# The cell Péclet limit of central differences

**Student:** I want to discretise the electron current in the pinch-off region of a MOSFET with central differences. The midpoint formulas are second order, so a coarse mesh should cost me accuracy and nothing worse. Why would I need a limit on the potential step?

**Lecturer:** Because beyond a certain step the discrete equation has no positive solution at zero current. Let us fix the premises, then derive the step.

The problem is one-dimensional, with $x$ running from source to drain. The elementary charge $q$ is positive, and the electron current density $J$ counts as positive along $+x$. The temperature $T$ is uniform, and the electrons obey Boltzmann statistics with the Einstein relation $D=\mu V_T$, where $V_T=k_BT/q$. The potential $\psi$ is prescribed, and $E=-\mathrm d\psi/\mathrm dx$. The drift-diffusion current is then

$$J=q\mu nE+qD\frac{\mathrm dn}{\mathrm dx}
=qD\left(\frac{\mathrm dn}{\mathrm dx}-n\frac{\mathrm du}{\mathrm dx}\right),\qquad u=\frac{\psi}{V_T}.$$

The second form follows by replacing $\mu$ with $D/V_T$.

**Student:** Fine. Now put it on a mesh.

**Lecturer:** Take neighbouring nodes $x_i$ and $x_{i+1}$ a distance $h$ apart, with $D$ constant on the edge between them. Define the scaled potential step

$$d=\frac{\psi_{i+1}-\psi_i}{V_T}.$$

At the midpoint, the central scheme replaces $\mathrm dn/\mathrm dx$ by $(n_{i+1}-n_i)/h$, $\mathrm du/\mathrm dx$ by $d/h$, and $n$ by the arithmetic mean $(n_i+n_{i+1})/2$. Taylor expansion of a smooth $n$ about the midpoint gives leading errors $h^2n'''/24$ in the difference quotient and $h^2n''/8$ in the mean. That is the second order you mentioned. The edge current becomes

$$J_{i+1/2}=\frac{qD}{h}\left[n_{i+1}-n_i-\frac d2\,(n_{i+1}+n_i)\right].$$

Collecting the two densities gives

$$J_{i+1/2}=\frac{qD}{h}\left[\left(1-\frac d2\right)n_{i+1}-\left(1+\frac d2\right)n_i\right].$$

**Student:** And at zero current?

**Lecturer:** The bracket vanishes. For $d\neq2$ we may divide, and for $n_i\neq0$ we get

$$\frac{n_{i+1}}{n_i}=r(d),\qquad r(d)=\frac{1+d/2}{1-d/2}.$$

A quotient has the sign of the product of its numerator and denominator. Here that product is $1-d^2/4$, which is positive exactly when $|d|<2$. The two end points need their own check. At $d=2$ the bracket reduces to $-2n_i=0$, and at $d=-2$ it reduces to $2n_{i+1}=0$. Either way one density is zero. Hence two positive neighbouring densities can satisfy the discrete zero-current equation if and only if

$$|d|<2\quad\Longleftrightarrow\quad|\psi_{i+1}-\psi_i|<\frac{2k_BT}{q}.$$

**Student:** That looks like an accident of algebra. Is there a reason for the number 2?

**Lecturer:** Yes, and it needs no division. At zero current the scheme demands

$$n_{i+1}-n_i=d\,\frac{n_{i+1}+n_i}{2}.$$

For two positive numbers, the magnitude of the difference is smaller than the sum. The left side is therefore smaller in magnitude than twice the mean, while the right side is $d$ times the mean. No positive pair can meet a demand with $|d|\ge2$.

**Student:** Perhaps the differential equation has the same trouble, and the mesh merely reports it.

**Lecturer:** Test that. At zero current it reads $\mathrm dn/\mathrm dx=n\,\mathrm du/\mathrm dx$. Multiply by $e^{-u}$ and collect terms:

$$\frac{\mathrm d}{\mathrm dx}\left(n\,e^{-u}\right)=0
\quad\Longrightarrow\quad
\frac{n(x_{i+1})}{n(x_i)}=e^{d}.$$

This ratio is positive for every real $d$. The sign change belongs to the discretisation. For small steps the two ratios agree closely, since

$$r(d)=1+d+\frac{d^2}{2}+\frac{d^3}{4}+\dots,\qquad
e^d=1+d+\frac{d^2}{2}+\frac{d^3}{6}+\dots,$$

so that $r(d)-e^d=d^3/12+O(d^4)$. The rational function $r$ has a pole at $d=2$ and changes sign there, whereas the exponential has neither a pole nor a zero.

The scaled potential step $d$ runs along the horizontal axis, and the curves give the inverse density ratio $n_i/n_{i+1}$ at zero current, so that the pole of $r$ appears as a zero. The central and continuum curves agree for small steps, but the central one crosses zero at the marked limit and is negative beyond it, while the continuum one stays positive.

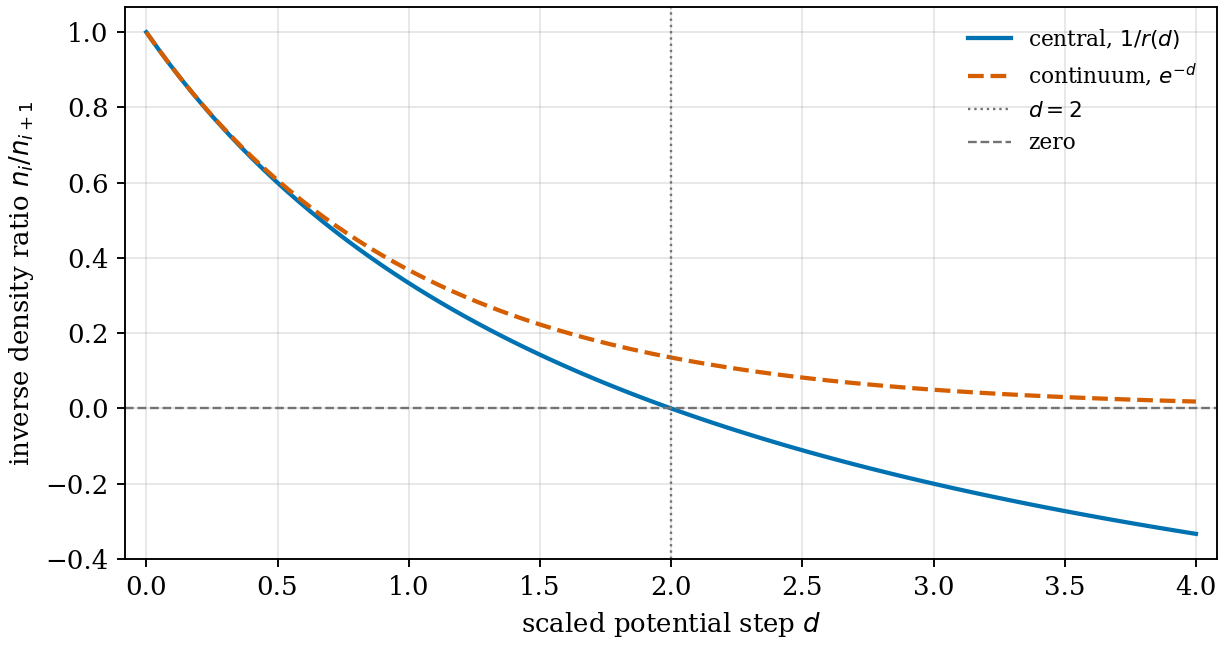

**Student:** Where does the Péclet number come in?

**Lecturer:** Define the cell Péclet number as $\mathrm{Pe}=vh/D$, with drift speed $v=\mu|E|$ and the full spacing $h$ as the length. On the edge, $|E|h=|\psi_{i+1}-\psi_i|$, so

$$\mathrm{Pe}=\frac{\mu|E|h}{D}=\frac{|E|h}{V_T}=|d|.$$

The condition is thus $\mathrm{Pe}<2$ in this convention, or, for a nonzero edge field,

$$h<\frac{2V_T}{|E|}.$$

The mobility has cancelled through the Einstein relation.

**Student:** Here is my real objection. A transistor in saturation carries current. You proved something about zero current, and I don't have zero current.

**Lecturer:** Then we need two further statements: what $|d|<2$ guarantees when current flows, and what can go wrong above it. Add the premises of steady state and no net generation or recombination. Integrating $\mathrm dJ/\mathrm dx=0$ between adjacent edge midpoints makes the current equal on neighbouring edges. Number the nodes from $0$ to $N$, with $N\ge2$, and prescribe positive densities $n_0$ and $n_N$.

For the guarantee, the spacing, diffusivity and potential step may differ from edge to edge. Write

$$J=a_in_{i+1}-b_in_i,\qquad
a_i=\frac{qD_i}{h_i}\left(1-\frac{d_i}{2}\right),\qquad
b_i=\frac{qD_i}{h_i}\left(1+\frac{d_i}{2}\right).$$

If $|d_i|<2$ on every edge, all $a_i$ and $b_i$ are positive.

**Student:** Positive coefficients do not make positive solutions by themselves. There is a minus sign in front of $b_i$.

**Lecturer:** Correct, so we remove the drift from the equation. Build the discrete zero-current profile by $W_0=1$ and $W_{i+1}=W_ib_i/a_i$. Every $W_i$ is positive. Now set $n_i=W_i\varphi_i$. Because $a_iW_{i+1}=b_iW_i$,

$$J=a_iW_{i+1}\varphi_{i+1}-b_iW_i\varphi_i=b_iW_i(\varphi_{i+1}-\varphi_i).$$

Dividing by $b_iW_i$ and summing over the edges gives

$$\varphi_N-\varphi_0=J\sum_{i=0}^{N-1}\frac{1}{b_iW_i}.$$

The sum is positive, so the boundary values fix $J$ uniquely, and with it every $\varphi_i$. Each step $\varphi_{i+1}-\varphi_i$ has the sign of $J$, or vanishes if $J=0$. The sequence is therefore monotone and lies between $\varphi_0=n_0$ and $\varphi_N=n_N/W_N$. Both ends are positive, hence every $\varphi_i$ and every $n_i=W_i\varphi_i$ is positive.

**Student:** So the limit is sufficient with current. Is it necessary? If $n_0=n_N$ on a uniform mesh in a uniform field, constant density solves your equations for any $d$.

**Lecturer:** It does, and that shows that a violated limit need not spoil every driven solution. The precise converse concerns the boundary data. Take equal spacing, constant $D$ and the same $d$ on each edge, with $d>2$. Equality of neighbouring currents reads

$$a\,n_{i+1}-b\,n_i=a\,n_i-b\,n_{i-1}
\quad\Longrightarrow\quad
n_{i+1}-n_i=r\,(n_i-n_{i-1}).$$

The increments form a geometric sequence with ratio $r=b/a$. Summing them and matching both boundary values gives

$$n_i=n_0+(n_N-n_0)\,\frac{r^i-1}{r^N-1}.$$

For $d>2$ we have $r+1=2/(1-d/2)<0$, so $r<-1$ and the denominator is nonzero. Look at the node next to the drain:

$$n_{N-1}=(1-w)\,n_0+w\,n_N,\qquad w=\frac{r^{N-1}-1}{r^N-1}.$$

**Student:** The sign of $w$ could depend on whether $N$ is even.

**Lecturer:** It does not. The powers $r^{N-1}$ and $r^N$ have opposite signs and magnitudes above 1. One is greater than $1$, the other less than $-1$. After subtracting $1$ they still have opposite signs, so $w<0$ for every $N\ge2$. Therefore

$$n_{N-1}<0\quad\Longleftrightarrow\quad
\frac{n_N}{n_0}>1+\frac{1}{|w|}.$$

For any $d>2$, a large enough density ratio between the ends produces a negative density. Your constant solution has ratio 1 and escapes. Reflecting the axis reverses the sign of $d$ and exchanges the boundaries, which covers $d<-2$.

**Student:** And exactly at $d=2$?

**Lecturer:** Then $a=0$ and $J=-b\,n_i$ on every edge, so $n_i=n_0$ for all $i<N$. These densities are positive, but the drain value has no influence on them. At zero current the same equation forces them to zero. The strict inequality is thus the zero-current criterion, while negative densities in the uniform driven problem require $|d|>2$.

**Student:** What should the driven solution look like without a mesh?

**Lecturer:** In a uniform field, write $g=\mathrm du/\mathrm dx\neq0$. Constant current means that $\mathrm dn/\mathrm dx-gn$ is constant, so $n=A+Be^{gx}$. Matching the values at $x=0$ and $x=L$ gives

$$n(x)=n_0+(n_N-n_0)\,\frac{e^{gx}-1}{e^{gL}-1}.$$

The fraction runs monotonically from 0 to 1, so $n$ stays between its two positive boundary values. At the nodes, $e^{gx_i}=(e^d)^i$. The central solution is this formula with $e^d$ replaced by $r(d)$.

**Student:** Give me numbers for the pinch-off region near the drain.

**Lecturer:** Take a model of that region in a silicon MOSFET at 300 K. I assume a length of 50 nm, a potential rise of 1 V towards the drain, a uniform field, and constant $D$. I also assume electron densities of 10¹⁷ cm$^{-3}$ at the channel end and 10¹⁹ cm$^{-3}$ at the drain end. The potential is held fixed while we solve the continuity equation.

The thermal voltage is 25.9 mV and the field magnitude is 2.00 × 10⁵ V/cm. The limit on the spacing is

$$h<\frac{2V_T}{|E|},$$

which here equals 2.59 nm. Compare 10 equal intervals with 20:

| Quantity | 10 intervals | 20 intervals |
|---|---:|---:|
| Spacing (nm) | 5 | 2.50 |
| Potential step $d$ | 3.87 | 1.93 |
| Central ratio $r(d)$ | −3.14 | 59.7 |
| Continuum ratio $e^d$ | 47.9 | 6.92 |
| Central density next to drain (cm$^{-3}$) | −3.05 × 10¹⁸ | 2.66 × 10¹⁷ |
| Continuum density at that node (cm$^{-3}$) | 3.07 × 10¹⁷ | 1.53 × 10¹⁸ |

**Student:** The first mesh really gives a negative density, even though current flows.

**Lecturer:** Its step exceeds 2, and the boundary ratio of 100 exceeds the threshold $1+1/|w|$, which is 4.14. Both conditions of the converse hold. With 20 intervals the step is below 2, and the density is positive, as the monotonicity argument guarantees. With 19 it would still be above 2, so 20 is the smallest number of equal intervals that meets the limit in this model.

**Student:** But the positive value is still wrong.

**Lecturer:** It is lower than the continuum value by a factor of 5.76. Near $d=2$ the denominator $1-d/2$ is small, so $r(d)$ far exceeds $e^d$ and the density falls too steeply away from the drain. In this example, meeting the limit secures the sign of the density and leaves a large error in its value.